# Bilinearly coupled oscillators and the zero-point attraction

## 1. Premises and conventions

Two distinguishable one-dimensional harmonic oscillators have the same mass $m$ and positive angular frequencies $\omega_1$ and $\omega_2$. Their coordinates and momenta obey $[x,p_x]=[y,p_y]=i\hbar$, and each operator of one oscillator commutes with each operator of the other. The pair is isolated and undamped, and its Hamiltonian is

$$
H=H_0+V,\qquad
H_0=\frac{p_x^2+p_y^2}{2m}+\frac12 m\omega_1^2x^2+\frac12 m\omega_2^2y^2,\qquad
V=c\,xy. \tag{1}
$$

The coupling constant $c$ is real, may have either sign, and has the dimension of a spring constant. Unequal masses $m_1$ and $m_2$ reduce to this case. Multiplying the coordinates by $\sqrt{m_1/m}$ and $\sqrt{m_2/m}$, and dividing the momenta by the same factors, preserves the commutators and gives (1) with $c^2/m^2$ equal to the original coupling squared divided by $m_1m_2$.

We write $E_0$ for the ground-state energy of $H$ and define the shift

$$
\Delta E=E_0-E^{(0)},\qquad E^{(0)}=\frac{\hbar}{2}(\omega_1+\omega_2), \tag{2}
$$

where $E^{(0)}$ is the ground-state energy of $H_0$. By this convention $m$, $\omega_1$ and $\omega_2$ are held fixed when $c$ is varied. Two dimensionless parameters describe the problem:

$$
\kappa=\frac{c}{m\omega_1\omega_2},\qquad
\rho=\frac{\omega_1\omega_2}{(\omega_1+\omega_2)^2}. \tag{3}
$$

Since $(\omega_1+\omega_2)^2-4\omega_1\omega_2=(\omega_1-\omega_2)^2\ge0$, the second lies in the range $0<\rho\le 1/4$, with the upper value reached at equal frequencies.

The reflection $x\to-x$, $p_x\to-p_x$ is a unitary transformation that leaves $H_0$ unchanged and reverses the sign of $V$. The Hamiltonians with couplings $c$ and $-c$ therefore have the same spectrum. It follows that $\Delta E$ is an even function of $c$ and that all odd orders of its perturbation series vanish.

## 2. The shift in second order

Introduce ladder operators with $[a,a^\dagger]=[b,b^\dagger]=1$ through

$$
x=\sqrt{\frac{\hbar}{2m\omega_1}}\,(a+a^\dagger),\qquad
p_x=i\sqrt{\frac{\hbar m\omega_1}{2}}\,(a^\dagger-a),
$$

and through the same relations for $y$ and $p_y$, with $b$ and $\omega_2$ in place of $a$ and $\omega_1$. Then $H_0=\hbar\omega_1(a^\dagger a+\tfrac12)+\hbar\omega_2(b^\dagger b+\tfrac12)$. Its eigenstates $|n_1,n_2\rangle$ lie above the ground state by $\hbar(n_1\omega_1+n_2\omega_2)$. Both frequencies are positive, so $|0,0\rangle$ is nondegenerate, even when $\omega_1=\omega_2$, and nondegenerate Rayleigh–Schrödinger theory applies to it.

In these operators the perturbation is

$$
V=\hbar g\,\bigl(ab+ab^\dagger+a^\dagger b+a^\dagger b^\dagger\bigr),\qquad
g=\frac{c}{2m\sqrt{\omega_1\omega_2}}=\frac{\kappa}{2}\sqrt{\omega_1\omega_2}. \tag{4}
$$

Each of the first three terms contains a lowering operator and annihilates $|0,0\rangle$. The fourth adds one quantum to each oscillator, so that

$$
V|0,0\rangle=\hbar g\,|1,1\rangle. \tag{5}
$$

The first-order shift $\langle0,0|V|0,0\rangle$ vanishes because $|1,1\rangle$ is orthogonal to $|0,0\rangle$. The second-order shift is

$$
E^{(2)}=-\sum_{(n_1,n_2)\ne(0,0)}
\frac{|\langle n_1,n_2|V|0,0\rangle|^2}{\hbar(n_1\omega_1+n_2\omega_2)}.
$$

By (5) the sum reduces to the single term $n_1=n_2=1$, with numerator $\hbar^2g^2$ and denominator $\hbar(\omega_1+\omega_2)$. Inserting $g$ from (4) gives

$$
\boxed{\,E^{(2)}=-\frac{\hbar g^2}{\omega_1+\omega_2}
=-\frac{\hbar c^2}{4m^2\omega_1\omega_2(\omega_1+\omega_2)}\,} \tag{6}
$$

or, in the parameters (3),

$$
E^{(2)}=-\frac{\hbar\kappa^2}{4}\,\frac{\omega_1\omega_2}{\omega_1+\omega_2}
=-\frac{\hbar(\omega_1+\omega_2)}{4}\,\rho\kappa^2. \tag{7}
$$

The same matrix element fixes the ground state through first order:

$$
|\Psi_0\rangle=|0,0\rangle-\frac{g}{\omega_1+\omega_2}\,|1,1\rangle+O(c^2). \tag{8}
$$

The shift (6) is negative for either sign of $c$. Its denominator contains the sum of the frequencies because the intermediate state has both oscillators excited. The terms $ab^\dagger$ and $a^\dagger b$, which transfer a quantum from one oscillator to the other, do not contribute at this order, and the shift remains finite at $\omega_1=\omega_2$.

## 3. Normal modes and stability

The Hamiltonian (1) is quadratic and can be diagonalised without expanding in $c$. With the column vector $\mathbf X=(x,y)^{\mathsf T}$, the whole potential energy is

$$
U=\frac m2\,\mathbf X^{\mathsf T}K\,\mathbf X,\qquad
K=\begin{pmatrix}\omega_1^2 & c/m\\ c/m & \omega_2^2\end{pmatrix}. \tag{9}
$$

The matrix $K$ is real and symmetric, so an orthogonal matrix $O$ brings it to diagonal form. Define new coordinates $(\xi_+,\xi_-)^{\mathsf T}=O^{\mathsf T}\mathbf X$ and new momenta $(p_+,p_-)^{\mathsf T}=O^{\mathsf T}(p_x,p_y)^{\mathsf T}$. Because $O^{\mathsf T}O$ is the unit matrix, the canonical commutators are preserved and $p_+^2+p_-^2=p_x^2+p_y^2$. Hence

$$
H=\sum_{\sigma=\pm}\left(\frac{p_\sigma^2}{2m}+\frac12 m\Omega_\sigma^2\xi_\sigma^2\right), \tag{10}
$$

where $\Omega_\pm^2$ are the eigenvalues of $K$. They solve $(\omega_1^2-\Omega^2)(\omega_2^2-\Omega^2)=c^2/m^2$, which gives

$$
\Omega_\pm^2=\frac{\omega_1^2+\omega_2^2}{2}
\pm\sqrt{\left(\frac{\omega_1^2-\omega_2^2}{2}\right)^2+\frac{c^2}{m^2}}. \tag{11}
$$

Their sum and product are the trace and determinant of $K$:

$$
\Omega_+^2+\Omega_-^2=\omega_1^2+\omega_2^2,\qquad
\Omega_+^2\Omega_-^2=\omega_1^2\omega_2^2-\frac{c^2}{m^2}
=\omega_1^2\omega_2^2(1-\kappa^2). \tag{12}
$$

The eigenvalue $\Omega_+^2$ is positive by (11), so $\Omega_-^2$ has the sign of the determinant. Both modes are therefore confined when

$$
\boxed{\,c^2<m^2\omega_1^2\omega_2^2\,}\qquad\text{that is,}\qquad|\kappa|<1. \tag{13}
$$

At $|\kappa|=1$ the coordinate $\xi_-$ describes a free particle, and there is no normalisable ground state. For $|\kappa|>1$ its potential is an inverted parabola. Displacing a wave packet along $\xi_-$ then lowers the mean energy without limit, and the spectrum has no lower bound. Condition (13) is thus necessary and sufficient for a ground state to exist, and it is assumed from here on.

The levels of (10) are $\hbar\Omega_+(n_++\tfrac12)+\hbar\Omega_-(n_-+\tfrac12)$, so the ground-state energy depends on the sum of the two mode frequencies. Write $\Sigma=\Omega_++\Omega_-$ and $\Pi=\Omega_+\Omega_-$. Using $\Sigma^2=\Omega_+^2+\Omega_-^2+2\Pi$ together with (12), we obtain

$$
\Pi=\omega_1\omega_2\sqrt{1-\kappa^2},\qquad
\Sigma^2=(\omega_1+\omega_2)^2-2\omega_1\omega_2\left(1-\sqrt{1-\kappa^2}\right). \tag{14}
$$

The ground-state energy in closed form is then

$$
E_0=\frac{\hbar\Sigma}{2}=\frac{\hbar(\omega_1+\omega_2)}{2}\sqrt{1-2\rho u},\qquad
u=1-\sqrt{1-\kappa^2}. \tag{15}
$$

For $0<|\kappa|<1$ we have $0<u<1$, and so $\Delta E<0$ throughout the stable range. The coupling leaves the sum of the squared frequencies unchanged and reduces their product, which reduces their sum.

## 4. Comparison of the two results

### Expansion in the coupling

The binomial series gives $u=\kappa^2/2+\kappa^4/8+O(\kappa^6)$ and $\sqrt{1-2\rho u}=1-\rho u-\rho^2u^2/2+O(u^3)$. Substituting the first into the second,

$$
\sqrt{1-2\rho u}=1-\frac{\rho\kappa^2}{2}-\frac{\rho(1+\rho)\kappa^4}{8}+O(\kappa^6).
$$

Multiplication by $\hbar(\omega_1+\omega_2)/2$ and subtraction of $E^{(0)}$ yield

$$
\Delta E=-\frac{\hbar(\omega_1+\omega_2)}{4}\,\rho\kappa^2
\left[1+\frac{1+\rho}{4}\,\kappa^2+O(\kappa^4)\right]. \tag{16}
$$

The factor in front of the bracket is (7), so the normal-mode result reproduces second-order perturbation theory. The next term identifies the fourth-order shift as $E^{(4)}=\tfrac14(1+\rho)\kappa^2E^{(2)}$. No expansion in $c/[m(\omega_1^2-\omega_2^2)]$ was made, and (16) holds for equal and unequal frequencies alike.

### A bound on the error of second order

Apply the identity $1-\sqrt{1-z}=z/(1+\sqrt{1-z})$ twice, first with $z=2\rho u$ in (15) and then with $z=\kappa^2$ in $u$. Dividing the resulting shift by (7) gives, for $\kappa\neq0$,

$$
\frac{\Delta E}{E^{(2)}}
=\frac{4}{\left(1+\sqrt{1-\kappa^2}\right)\left(1+\sqrt{1-2\rho u}\right)}. \tag{17}
$$

Each factor in the denominator is less than 2, so the ratio exceeds 1. Moreover $u\le\kappa^2$ and $2\rho\le1/2$, so that $2\rho u<\kappa^2$ and the second factor is larger than the first. Hence

$$
1<\frac{\Delta E}{E^{(2)}}<\frac{4}{\left(1+\sqrt{1-\kappa^2}\right)^2},
\qquad 0<|\kappa|<1. \tag{18}
$$

Second order underestimates the magnitude of the shift. The upper bound does not depend on the ratio of the frequencies and tends to 1 as $\kappa\to0$, so $\kappa^2\ll1$ is sufficient for (6) to have a small relative error.

The exact shift stays close to the second-order result at weak coupling and departs steeply from it near the stability limit, with only a modest dependence on the ratio of the frequencies. The figure shows the ratio (17) against $|\kappa|$ for equal frequencies ($\rho=1/4$) and for very unequal ones ($\rho\to0$), together with the bound (18) and the expansion (16) through fourth order at $\rho=1/4$. At equal frequencies the ratio is only 1.09 at $|\kappa|=1/2$ and tends to 2.34 as $|\kappa|\to1$, where the curve for $\rho\to0$ reaches 2 and the bound reaches 4.

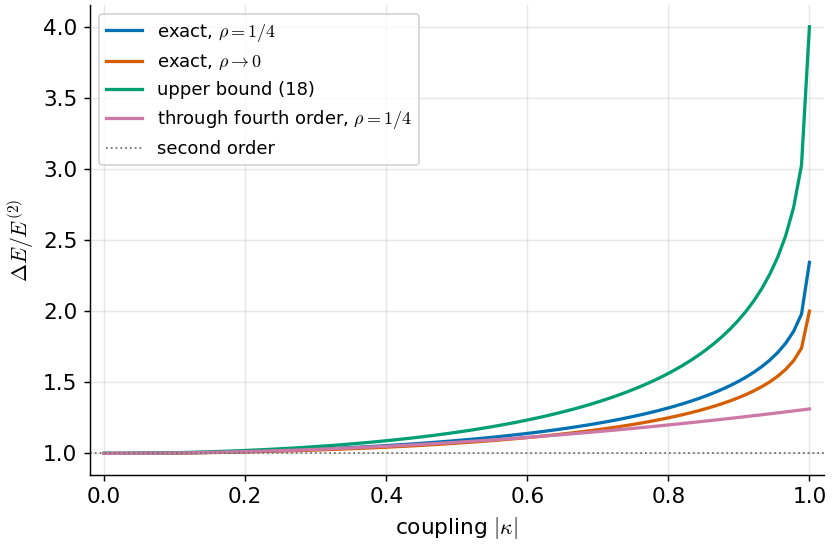

### Radius of convergence

Let $\kappa$ be complex with $|\kappa|<1$. The principal branch of $\sqrt{1-\kappa^2}$ is analytic there and has a positive real part. Consequently $|u|=|\kappa|^2/|1+\sqrt{1-\kappa^2}|<1$ and $|2\rho u|<1/2$. The outer square root in (15) is then analytic as well, and the power series of $E_0$ converges in the whole disc. As $\kappa\to1$ along the real axis, $du/d\kappa=\kappa/\sqrt{1-\kappa^2}$ diverges while $dE_0/du$ tends to a nonzero limit, so $E_0$ is singular at $\kappa=1$. The radius of convergence of the perturbation series therefore coincides with the stability limit (13).

## 5. Correlation and attraction

The ground state of (10) is a product of two Gaussians, with $\langle\xi_\pm\rangle=0$, $\langle\xi_\pm^2\rangle=\hbar/(2m\Omega_\pm)$ and $\langle\xi_+\xi_-\rangle=0$. Rotating back to the original coordinates gives $\langle x\rangle=\langle y\rangle=0$ and

$$
\langle\mathbf X\mathbf X^{\mathsf T}\rangle=\frac{\hbar}{2m}\,M^{-1},
$$

where $M$ is the positive square root of $K$. Its eigenvalues are $\Omega_\pm$, so its trace is $\Sigma$ and its determinant is $\Pi$. The Cayley–Hamilton theorem states that $M^2-\Sigma M+\Pi\,\mathbb 1=0$, and with $M^2=K$ this gives $M=(K+\Pi\,\mathbb 1)/\Sigma$. The off-diagonal element of $M$ is thus $c/(m\Sigma)$. Inverting a two-by-two matrix reverses the sign of this element and divides it by the determinant, whence

$$
\langle xy\rangle=-\frac{\hbar c}{2m^2\,\Pi\,\Sigma}. \tag{19}
$$

Differentiation of (14) gives $d\Sigma/dc=-c/(m^2\Pi\Sigma)$, so (19) equals $dE_0/dc$, as the Hellmann–Feynman theorem requires for a normalised, nondegenerate eigenstate.

Neither coordinate has a mean displacement, but their fluctuations are correlated with the sign that makes $\langle V\rangle=c\langle xy\rangle$ negative. To lowest order $\Pi=\omega_1\omega_2$ and $\Sigma=\omega_1+\omega_2$, and comparison with (6) shows that

$$
\langle V\rangle=2E^{(2)}+O(c^4),\qquad
\langle H_0\rangle-E^{(0)}=-E^{(2)}+O(c^4). \tag{20}
$$

At this order, half of the energy gained from the coupling is spent in deforming the uncoupled ground state into the state (8).

Suppose now that $c$ depends on a separation $R$, treated as a fixed classical parameter, while $m$, $\omega_1$ and $\omega_2$ do not. The force conjugate to $R$ is

$$
F=-\frac{dE_0}{dR}=-\langle xy\rangle\frac{dc}{dR}
=\frac{\hbar}{4m^2\,\Pi\,\Sigma}\,\frac{d(c^2)}{dR}. \tag{21}
$$

It points towards larger $c^2$, and is an attraction whenever $|c|$ decreases with distance. For the classical system under condition (13), the lowest energy is zero for every $c$, attained at rest at $x=y=0$, and there is no such force. The attraction (21), proportional to $\hbar$, comes from the zero-point motion.

## 6. Two isotropic Drude dipoles

A Drude oscillator consists of a particle of charge $q$ and mass $m$, bound to a fixed core of charge $-q$ by the isotropic potential $\tfrac12m\omega^2r^2$. In SI units, a static uniform field $\mathcal E$ displaces the particle by $q\mathcal E/(m\omega^2)$ and induces the dipole moment $q^2\mathcal E/(m\omega^2)$. Writing this moment as $4\pi\varepsilon_0\alpha\mathcal E$ defines the polarisability volume

$$
\alpha=\frac{q^2}{4\pi\varepsilon_0\,m\omega^2}. \tag{22}
$$

Place two oscillators with identical parameters at the origin and at $\mathbf R=R\hat{\mathbf z}$, and let $\mathbf r_1$ and $\mathbf r_2$ be the displacements of the particles from their own cores. We take the particles to be distinguishable and their interaction to be the instantaneous Coulomb interaction. The four pairs of charges belonging to different oscillators contribute

$$
W=\frac{q^2}{4\pi\varepsilon_0}\left[\frac1R+\frac1{|\mathbf R+\mathbf r_2-\mathbf r_1|}
-\frac1{|\mathbf R-\mathbf r_1|}-\frac1{|\mathbf R+\mathbf r_2|}\right].
$$

For $|\mathbf s|<R$ the Taylor expansion of each term has the form

$$
\frac1{|\mathbf R+\mathbf s|}=\frac1R-\frac{s_z}{R^2}+\frac{3s_z^2-\mathbf s^2}{2R^3}+\dots
$$

In $W$ the constant and linear terms cancel, as do the quadratic terms that involve a single displacement. The cross terms from $\mathbf s=\mathbf r_2-\mathbf r_1$ remain, and give the dipole interaction

$$
V_{\rm dd}=\frac{q^2}{4\pi\varepsilon_0R^3}\,(x_1x_2+y_1y_2-2z_1z_2). \tag{23}
$$

The dipole model is defined by taking (23) as the entire interaction, and the results of this section are results of that model.

Its Hamiltonian is a sum of three commuting copies of (1), one for each Cartesian direction, with $\omega_1=\omega_2=\omega$ and hence $\rho=1/4$. By (22) the prefactor in (23) is $m\omega^2\alpha/R^3$. The three dimensionless couplings are therefore

$$
\kappa_x=\kappa_y=\lambda,\qquad \kappa_z=-2\lambda,\qquad \lambda=\frac{\alpha}{R^3}. \tag{24}
$$

At equal frequencies (7) becomes $-\hbar\omega\kappa^2/8$. The three shifts add, and $\kappa_x^2+\kappa_y^2+\kappa_z^2=6\lambda^2$, so

$$
\boxed{\,E^{(2)}_{\rm dd}=-\frac34\,\frac{\hbar\omega\,\alpha^2}{R^6}\,} \tag{25}
$$

The motion along the line of centres supplies two thirds of this energy, and each transverse direction supplies one sixth. The corresponding force is $-dE^{(2)}_{\rm dd}/dR=-\tfrac92\hbar\omega\alpha^2/R^7$, which is attractive.

For equal frequencies, (11) gives the mode frequencies $\omega\sqrt{1\pm\kappa}$ in each direction. Summing the six zero-point energies and subtracting $3\hbar\omega$,

$$
\Delta E_{\rm dd}=\frac{\hbar\omega}{2}\left[2\sqrt{1+\lambda}+2\sqrt{1-\lambda}
+\sqrt{1+2\lambda}+\sqrt{1-2\lambda}-6\right]. \tag{26}
$$

The longitudinal pair has the largest coupling, so (13) holds for all three pairs when $R^3>2\alpha$. By (16) each pair contributes $-5\hbar\omega\kappa^4/128$ in fourth order, and $\kappa_x^4+\kappa_y^4+\kappa_z^4=18\lambda^4$. Thus

$$
\Delta E_{\rm dd}=-\hbar\omega\left[\frac34\lambda^2+\frac{45}{64}\lambda^4+O(\lambda^6)\right], \tag{27}
$$

and (25) is the leading term of the dipole model for $R^3\gg\alpha$.

## 7. Two capacitively coupled LC resonators

Model each of two superconducting resonators, $j=1,2$, as a lossless linear inductance $L_j$ in parallel with a capacitance $C_j$, connected between node $j$ and a common ground. A capacitance $C_c$ joins the two nodes. All elements are lumped and have positive values, and there is no mutual inductance. Let $\Phi_j$ be the flux in inductor $j$, with its sign chosen so that $\dot\Phi_j$ is the voltage of node $j$. The Lagrangian is the electric energy minus the magnetic energy:

$$
\mathcal L=\frac12C_1\dot\Phi_1^2+\frac12C_2\dot\Phi_2^2+\frac12C_c(\dot\Phi_1-\dot\Phi_2)^2
-\frac{\Phi_1^2}{2L_1}-\frac{\Phi_2^2}{2L_2}. \tag{28}
$$

Set $A=C_1+C_c$, $B=C_2+C_c$ and $D=AB-C_c^2$. The momenta $Q_j=\partial\mathcal L/\partial\dot\Phi_j$ are the node charges,

$$
Q_1=A\dot\Phi_1-C_c\dot\Phi_2,\qquad Q_2=B\dot\Phi_2-C_c\dot\Phi_1.
$$

Since $D=C_1C_2+C_c(C_1+C_2)>0$, these relations can be inverted to give $\dot\Phi_1=(BQ_1+C_cQ_2)/D$ and $\dot\Phi_2=(C_cQ_1+AQ_2)/D$. The Legendre transform $H=Q_1\dot\Phi_1+Q_2\dot\Phi_2-\mathcal L$ is then

$$
H=\frac{\Phi_1^2}{2L_1}+\frac{\Phi_2^2}{2L_2}+\frac{BQ_1^2}{2D}+\frac{AQ_2^2}{2D}
+\frac{C_c}{D}\,Q_1Q_2. \tag{29}
$$

We quantise by imposing $[\Phi_j,Q_k]=i\hbar\delta_{jk}$. The coupling in (29) is between the charges, so we let the charges play the part of the coordinates. With an arbitrary positive constant $m$, define

$$
x=\sqrt{\frac{L_1}{m}}\,Q_1,\quad p_x=-\sqrt{\frac{m}{L_1}}\,\Phi_1,\qquad
y=\sqrt{\frac{L_2}{m}}\,Q_2,\quad p_y=-\sqrt{\frac{m}{L_2}}\,\Phi_2.
$$

The minus signs ensure that $[x,p_x]=-[Q_1,\Phi_1]=i\hbar$, and likewise for $y$. Substitution turns (29) into (1), with

$$
\omega_1^2=\frac{B}{L_1D},\qquad \omega_2^2=\frac{A}{L_2D},\qquad
\frac cm=\frac{C_c}{D\sqrt{L_1L_2}}. \tag{30}
$$

The constant $m$ drops out of every frequency and energy. From (3) and (30),

$$
\kappa=\frac{C_c}{\sqrt{(C_1+C_c)(C_2+C_c)}}. \tag{31}
$$

This is less than 1 for any positive $C_1$ and $C_2$, so the circuit satisfies the stability condition for every value of $C_c$. By (7) its second-order shift is

$$
E^{(2)}=-\frac{\hbar}{4}\,\frac{\omega_1\omega_2}{\omega_1+\omega_2}\,
\frac{C_c^2}{(C_1+C_c)(C_2+C_c)}. \tag{32}
$$

By convention (2), this shift is measured from the zero-point energy at the frequencies (30), which themselves contain $C_c$. The first of them can be written as

$$
\omega_1^{-2}=L_1\left(C_1+\frac{C_cC_2}{C_c+C_2}\right),
$$

and the second follows by exchanging the indices. Each resonator is loaded by the series combination of $C_c$ and the other capacitance, so $\omega_j$ is lower than the frequency $\bar\omega_j=1/\sqrt{L_jC_j}$ of the disconnected resonator. The ground-state energy of the connected circuit, measured from that of the disconnected pair, is accordingly $E_{\rm load}+\Delta E$, where

$$
E_{\rm load}=\frac{\hbar}{2}\,(\omega_1+\omega_2-\bar\omega_1-\bar\omega_2)<0. \tag{33}
$$

For small $C_c$ the loading term is of first order in $C_c$, whereas the shift $\Delta E$ produced by the correlation of the two charges is of second order.

## 8. Numerical illustration

Take a model circuit with the assumed values $L_1=$ 2.0 nH, $L_2=$ 1.5 nH, $C_1=$ 400 fF, $C_2=$ 400 fF and $C_c=$ 20 fF, in its ground state. Frequencies are quoted as $\omega/2\pi$ and energies as $E/h$, with $h=2\pi\hbar$.

Equations (31), (3) and (4) give $\kappa=$ 0.04762, $\rho=$ 0.2487 and $g/2\pi=$ 140.7 MHz. The frequencies are as follows.

| Frequency | Lower (GHz) | Upper (GHz) |
|---|---|---|
| Disconnected, $\bar\omega_1/2\pi$ and $\bar\omega_2/2\pi$ | 5.6270 | 6.4975 |
| Loaded, $\omega_1/2\pi$ and $\omega_2/2\pi$, from (30) | 5.4976 | 6.3481 |
| Normal modes, $\Omega_-/2\pi$ and $\Omega_+/2\pi$, from (11) | 5.4733 | 6.3691 |

Second-order perturbation theory, equation (32), gives $E^{(2)}/h=$ −1.6702 MHz. By (8), the probability of finding one quantum in each loaded resonator is, to lowest order, $g^2/(\omega_1+\omega_2)^2=$ 1.41 × 10⁻⁴.

In the normal-mode description, the coupling raises the upper frequency by 21.000 MHz and lowers the lower one by the larger amount 24.342 MHz. Half the net change is the shift given by (15), $\Delta E/h=$ −1.6713 MHz. The relative excess $\Delta E/E^{(2)}-1$ is 7.087 × 10⁻⁴. The fourth-order term in (16) accounts for $(1+\rho)\kappa^2/4=$ 7.079 × 10⁻⁴, and the excess lies below the bound 0.001135 that follows from (18).

The loading term (33) is larger in magnitude than the correlation shift, with $E_{\rm load}/h=$ -139.38 MHz. Measured as $E/h$, the connected circuit thus has a ground-state energy 141.05 MHz below that of the disconnected resonators, of which 1.67 MHz is due to the correlated zero-point fluctuations of the two charges.